# Margin comments on the transmission-line model of an ohmic contact

**The lines annotated here.** A planar contact of length $L$ (along the current) and width $W$ lies on a semiconductor layer of sheet resistance $R_{sh}$. The interface has specific contact resistivity $\rho_c$. Then

$$V''=\frac{V}{L_T^2},\qquad L_T=\sqrt{\frac{\rho_c}{R_{sh}}},\qquad R_c=\frac{\sqrt{R_{sh}\rho_c}}{W}\coth\frac{L}{L_T},$$

and two such contacts separated by a gap $d$ show the resistance $R_{total}(d)=R_{sh}d/W+2R_c$. The comments below supply the premises and the steps.

## 1. "A planar contact": what is being assumed

- **Geometry.** The contact covers $0<x<L$. Its front edge is at $x=0$, and nothing varies across the width $W$.
- **Metal.** The silicide is an equipotential. Its potential is taken as zero.
- **Sheet.** Under the contact the semiconductor potential $V(x)$ is the same at every depth of the layer. Lateral current obeys Ohm's law with the constant $R_{sh}$, which has the same value under the contact and beside it.
- **Interface.** The current density from semiconductor to metal is $J=V/\rho_c$, with $\rho_c$ constant.
- **Steady state.** No charge accumulates. Current leaves the layer through contacts alone, and beyond $x=L$ there is no further contact.

The sheet current $I(x)$ is counted positive toward increasing $x$. The current arriving at the front edge is $I(0)=I_0\neq0$.

## 2. "$L_T$ is a length": the units

The relation $J=V/\rho_c$ makes $\rho_c$ a voltage divided by a current per area, so its unit is Ω cm². A strip of sheet with length $\Delta x$ and width $W$ has resistance $R_{sh}\Delta x/W$, so $R_{sh}$ has the unit Ω. The quotient $\rho_c/R_{sh}$ is therefore an area, and its square root is a length.

Two rearrangements of the definition save work later:

$$\sqrt{R_{sh}\rho_c}=R_{sh}L_T=\frac{\rho_c}{L_T}.$$

## 3. "Hence $V''=V/L_T^2$": the two balances behind it

Take the slice of sheet between $x$ and $x+\Delta x$.

*Ohm's law along the sheet.* To first order in $\Delta x$, the potential falls in the direction of the current by the slice resistance times the current:

$$V(x+\Delta x)-V(x)=-\frac{R_{sh}\Delta x}{W}\,I(x).$$

*Conservation of charge.* The current that enters the slice and does not leave it along the sheet crosses the interface area $W\Delta x$:

$$I(x)-I(x+\Delta x)=W\Delta x\,\frac{V(x)}{\rho_c}.$$

Division by $\Delta x$ and the limit $\Delta x\to0$ give

$$\frac{dV}{dx}=-\frac{R_{sh}}{W}I,\qquad \frac{dI}{dx}=-\frac{W}{\rho_c}V.$$

Differentiate the first equation and insert the second:

$$\frac{d^2V}{dx^2}=-\frac{R_{sh}}{W}\left(-\frac{W}{\rho_c}V\right)=\frac{R_{sh}}{\rho_c}V=\frac{V}{L_T^2}.$$

The width cancels. The two minus signs combine to a plus, so the solutions are real exponentials and not oscillations.

## 4. "With the usual boundary conditions": which ones, and why

A second-order equation needs two conditions. The first is $I(0)=I_0$.

The second is $I(L)=0$. Suppose a current crossed $x=L$ inside the sheet. Beyond that point no contact is available to take it out, so charge would accumulate there, against the steady-state premise. This argument holds whether the layer stops at $x=L$ or continues past it.

Through Ohm's law the condition reads $V'(L)=0$. It is a condition on the slope. It does not put the far end of the sheet at the metal's potential, and comment 7 shows that $V(L)$ differs from zero.

## 5. "The solution is": the algebra

Measure distance from the far end, because one condition then removes one constant. The general solution is

$$V(x)=A\cosh\frac{L-x}{L_T}+B\sinh\frac{L-x}{L_T}.$$

Its slope at $x=L$ is $-B/L_T$, so $V'(L)=0$ requires $B=0$. The current follows from Ohm's law:

$$I(x)=-\frac{W}{R_{sh}}\frac{dV}{dx}=\frac{W A}{R_{sh}L_T}\sinh\frac{L-x}{L_T}.$$

Setting $I(0)=I_0$ gives $A=I_0R_{sh}L_T/[W\sinh(L/L_T)]$. With $R_{sh}L_T=\sqrt{R_{sh}\rho_c}$,

$$V(x)=\frac{I_0\sqrt{R_{sh}\rho_c}}{W}\,\frac{\cosh[(L-x)/L_T]}{\sinh(L/L_T)},\qquad I(x)=I_0\,\frac{\sinh[(L-x)/L_T]}{\sinh(L/L_T)}.$$

Both constants have been fixed, so this is the one solution that meets the two conditions.

## 6. "The contact resistance": why it is taken at the front edge

The potential under the contact varies with $x$, so a resistance requires a choice of point. The outer circuit meets the contact region at $x=0$. There the sheet potential is continuous, since a finite current in a resistive sheet produces no jump. The resistance seen by the outer circuit is therefore

$$R_c=\frac{V(0)}{I_0}=\frac{\sqrt{R_{sh}\rho_c}}{W}\coth\frac{L}{L_T}.$$

Energy conservation confirms the choice. From the two first-order equations,

$$\frac{d(VI)}{dx}=-\left(\frac{R_{sh}}{W}I^2+\frac{W}{\rho_c}V^2\right).$$

Integrate from $0$ to $L$ and use $I(L)=0$:

$$V(0)I_0=\int_0^L\left(\frac{R_{sh}}{W}I^2+\frac{W}{\rho_c}V^2\right)dx.$$

The left side is $R_cI_0^2$. The right side is the heat produced per unit time in the sheet under the contact plus that produced at the interface. Thus $R_c$ contains both losses, and it is not a pure interface resistance.

## 7. "Interface resistance $\rho_c/(LW)$": the potential it belongs to

All of $I_0$ crosses the interface, so

$$I_0=\frac{W}{\rho_c}\int_0^LV\,dx=\frac{WL}{\rho_c}\,\overline V,\qquad \frac{\overline V}{I_0}=\frac{\rho_c}{LW}.$$

Here $\overline V$ is the mean of $V$ over the contact. The familiar expression "resistivity over area" is therefore the resistance formed with the mean potential, for every $L/L_T$. The front resistance is formed with the largest potential under the contact, because $\cosh[(L-x)/L_T]$ falls from $x=0$ to $x=L$.

The smallest potential is at the far end:

$$R_e=\frac{V(L)}{I_0}=\frac{\sqrt{R_{sh}\rho_c}}{W\sinh(L/L_T)},\qquad \frac{R_e}{R_c}=\frac{1}{\cosh(L/L_T)}.$$

It follows that $R_e<\rho_c/(LW)<R_c$.

## 8. "In the limits of short and long contacts": a proof with bounds

Write $u=L/L_T$. Two inequalities for $u>0$ suffice.

*Lower bound.* The function $\tanh u$ is below 1. It is also below $u$, since both vanish at $u=0$ and the slope $1/\cosh^2u$ of the first is less than 1. Hence $\coth u>1$ and $\coth u>1/u$.

*Upper bound.* Write $\coth u=1+2/(e^{2u}-1)$. Since $e^{2u}-1>2u$, this gives $\coth u<1+1/u$.

Because $\sqrt{R_{sh}\rho_c}=\rho_c/L_T$, multiplication by $\rho_c/(L_TW)$ turns these into

$$\max\left(\frac{\rho_c}{LW},\frac{\rho_c}{L_TW}\right)<R_c<\frac{\rho_c}{LW}+\frac{\rho_c}{L_TW}.$$

*Short contact.* The ratio of $R_c$ to $\rho_c/(LW)$ is $u\coth u$. It lies between $1$ and $1+u$, so it tends to 1 as $u\to0$:

$$R_c\to\frac{\rho_c}{LW}\qquad(L\ll L_T).$$

*Long contact.* The ratio of $R_c$ to $\rho_c/(L_TW)$ is $\coth u$. It lies between $1$ and $1+1/u$, so it tends to 1 as $u\to\infty$:

$$R_c\to\frac{\rho_c}{L_TW}=\frac{\sqrt{R_{sh}\rho_c}}{W}\qquad(L\gg L_T).$$

Since $\coth u$ decreases with $u$, lengthening the contact lowers $R_c$, but never below this second value.

## 9. "Plus a third of the sheet": the next term for a short contact

Expand numerator and denominator:

$$u\coth u=\frac{1+u^2/2+\dots}{1+u^2/6+\dots}=1+\frac{u^2}{3}+O(u^4).$$

Multiply by $\rho_c/(LW)$ and use $u^2=L^2R_{sh}/\rho_c$:

$$R_c=\frac{\rho_c}{LW}+\frac{R_{sh}L}{3W}+\dots$$

The factor $1/3$ has a direct meaning. For $u\to0$ the sheet current becomes $I_0(1-x/L)$, because each hyperbolic sine may be replaced by its argument. The heat it produces in the sheet is

$$\frac{R_{sh}I_0^2}{W}\int_0^L\left(1-\frac xL\right)^2dx=\frac{R_{sh}L}{3W}I_0^2.$$

## 10. "The current transfers within $L_T$": for which contacts

For $L\to\infty$ the solution of comment 5 becomes $I(x)=I_0e^{-x/L_T}$. A fraction $1-1/e$ of the current has then entered the metal at $x=L_T$.

For a contact shorter than $L_T$ the statement loses its meaning, since all the current must transfer within $L$. The fraction that has entered the metal at the midpoint is

$$1-\frac{\sinh(u/2)}{\sinh u}=1-\frac{1}{2\cosh(u/2)}.$$

It tends to $1/2$ for $u\to0$, the value for uniform transfer.

## 11. "Twice $R_c$": the contact where current flows the other way

Place metal 1 and metal 2 on one layer, with a gap $d$ between their front edges, and let a current $I_0$ flow from metal 1 to metal 2. At contact 2 the current arrives through the sheet, as in the derivation. The sheet at its front edge is therefore above metal 2 by $R_cI_0$.

At contact 1, let $x$ run from the front edge into the contact region. The sheet current in that direction is now $-I_0$. The equations are linear, so reversing the current reverses $V$, and the sheet at the front edge is below metal 1 by $R_cI_0$. In the gap no current leaves the sheet, and the drop is $R_{sh}dI_0/W$. The three drops add:

$$R_{total}(d)=\frac{V_1-V_2}{I_0}=R_c+\frac{R_{sh}d}{W}+R_c=\frac{R_{sh}d}{W}+2R_c.$$

The contacts are assumed equal in $L$, $W$ and $\rho_c$.

## 12. "The intercept gives $2L_T$": the missing factor

A plot of $R_{total}$ against $d$ is a straight line with slope $R_{sh}/W$ and value $2R_c$ at $d=0$. Extended to zero resistance, it meets the axis at

$$d_0=-\frac{2R_cW}{R_{sh}}=-2L_T\coth\frac{L}{L_T}.$$

Thus $|d_0|/2$ tends to $L_T$ for long contacts and exceeds it for every finite $L$. Using $|d_0|/2$ as the transfer length yields an apparent contact resistivity

$$\rho_{app}=R_{sh}\left(\frac{d_0}{2}\right)^2=\rho_c\coth^2\frac{L}{L_T},$$

which is too large.

The remedy uses the known length $L$. Slope and intercept give the pure number

$$\frac{R_cW}{R_{sh}L}=\frac{\coth u}{u}.$$

Both $\coth u$ and $1/u$ are positive and decreasing, so their product decreases, from infinity at $u\to0$ to zero at $u\to\infty$. Each positive reading thus belongs to one $u$, and then $\rho_c=R_{sh}L^2/u^2$.

## 13. "The same $R_{sh}$ everywhere": what changes if it is not

Suppose the sheet resistance under the contact is $R_{sk}$, while $R_{sh}$ describes the gap. Comments 3 to 6 used the sheet under the contact alone, so they hold with $R_{sk}$ in place of $R_{sh}$:

$$R_c=\frac{\sqrt{R_{sk}\rho_c}}{W}\coth\frac{L}{L_{Tk}},\qquad L_{Tk}=\sqrt{\frac{\rho_c}{R_{sk}}}.$$

The slope of $R_{total}(d)$ remains $R_{sh}/W$. The axis crossing becomes $d_0=-2(R_{sk}/R_{sh})L_{Tk}\coth(L/L_{Tk})$. Even for long contacts it then contains the ratio of the two sheet resistances.

## 14. Numerical illustration: a short silicide contact on n+ silicon

Consider a model NiSi contact on an n+ Si source-drain layer, with length $L$ = 20 nm along the current and width $W$ = 1000 nm. The premises of comment 1 are taken to hold. The sheet resistance $R_{sh}$ = 150 Ω and the contact resistivity $\rho_c$ = 4 × 10⁻⁹ Ω cm² are assumed parameters of the model.

**Transfer length.** $L_T=\sqrt{\rho_c/R_{sh}}$ = 51.6 nm, so $u=L/L_T$ = 0.387. The contact is shorter than its transfer length.

**Front resistance.** The full formula gives $R_c$ = 20.99 Ω. The short-contact limit $\rho_c/(LW)$ is 20.00 Ω, and adding $R_{sh}L/(3W)$ raises it to 21.00 Ω. The long-contact limit $\rho_c/(L_TW)$ is 7.75 Ω, which this contact would approach if it were lengthened.

The short- and long-contact limits of comment 8 are plotted with the full $R_c$ against the contact length $L$, for fixed $W$ = 1000 nm, $R_{sh}$ = 150 Ω and $\rho_c$ = 4 × 10⁻⁹ Ω cm². The full curve stays above both limits, following $\rho_c/(LW)$ for short contacts and levelling off toward $\rho_c/(L_TW)$ for long ones. The two limits cross at $L=L_T$, where $R_c$ exceeds their common value by the factor $\coth 1$ = 1.31.

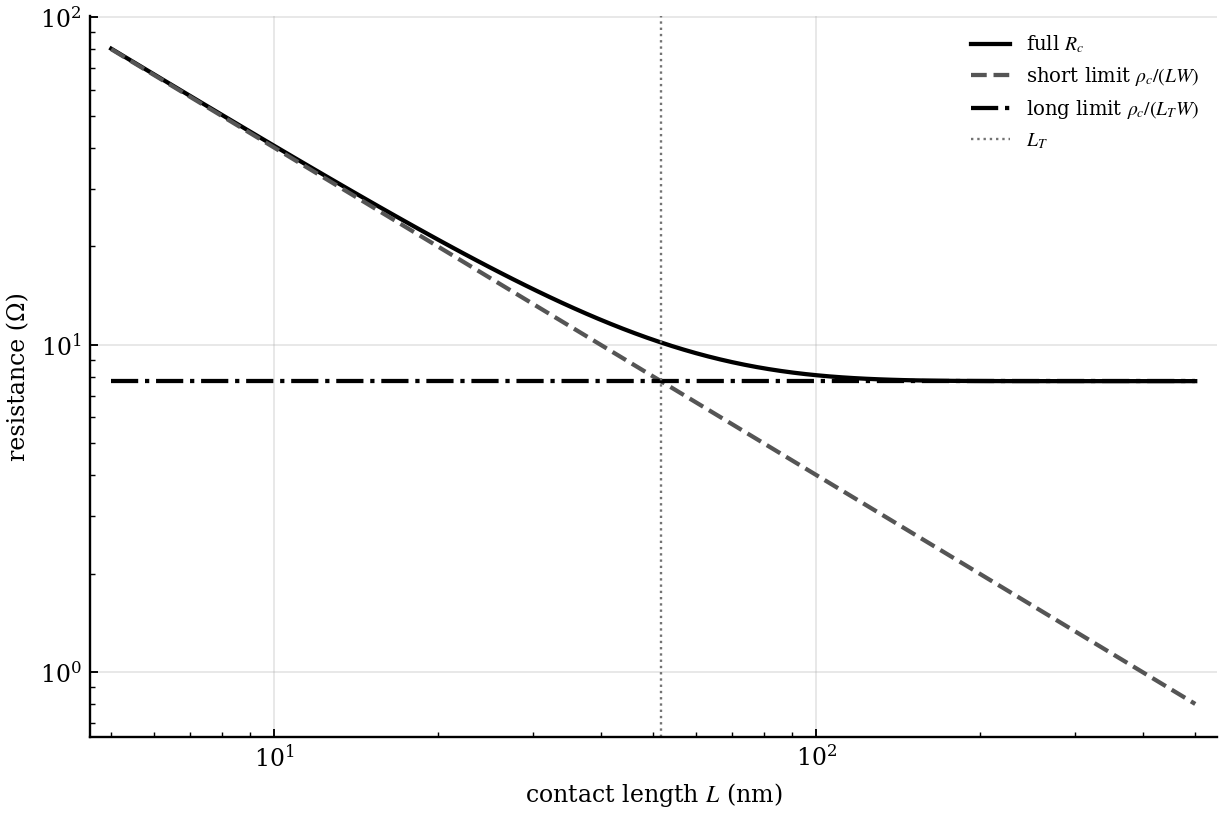

**Distribution under the contact.** The far-end potential is 0.929 of the front potential. By the midpoint a fraction 0.509 of the current has entered the silicide, so the transfer is nearly uniform.

**Two contacts.** Let two such contacts face each other on one n+ layer across a gap $d$ = 100 nm. The sheet in the gap contributes 15.0 Ω and the contacts contribute 42.0 Ω, for a total of 57.0 Ω. The contacts supply the larger part.

**Reading the intercept.** The line $R_{total}(d)$ reaches zero at $d_0$ = −280 nm. Half its magnitude is 140 nm, to be compared with the transfer length of 51.6 nm. Treating the two as equal would give $\rho_{app}$ = 2.94 × 10⁻⁸ Ω cm², larger than the assumed $\rho_c$ by the factor $\coth^2u$ = 7.34. Solving $\coth u/u=R_cW/(R_{sh}L)$ = 7.00 instead returns $u$ = 0.387, and with it the assumed $\rho_c$ of the model.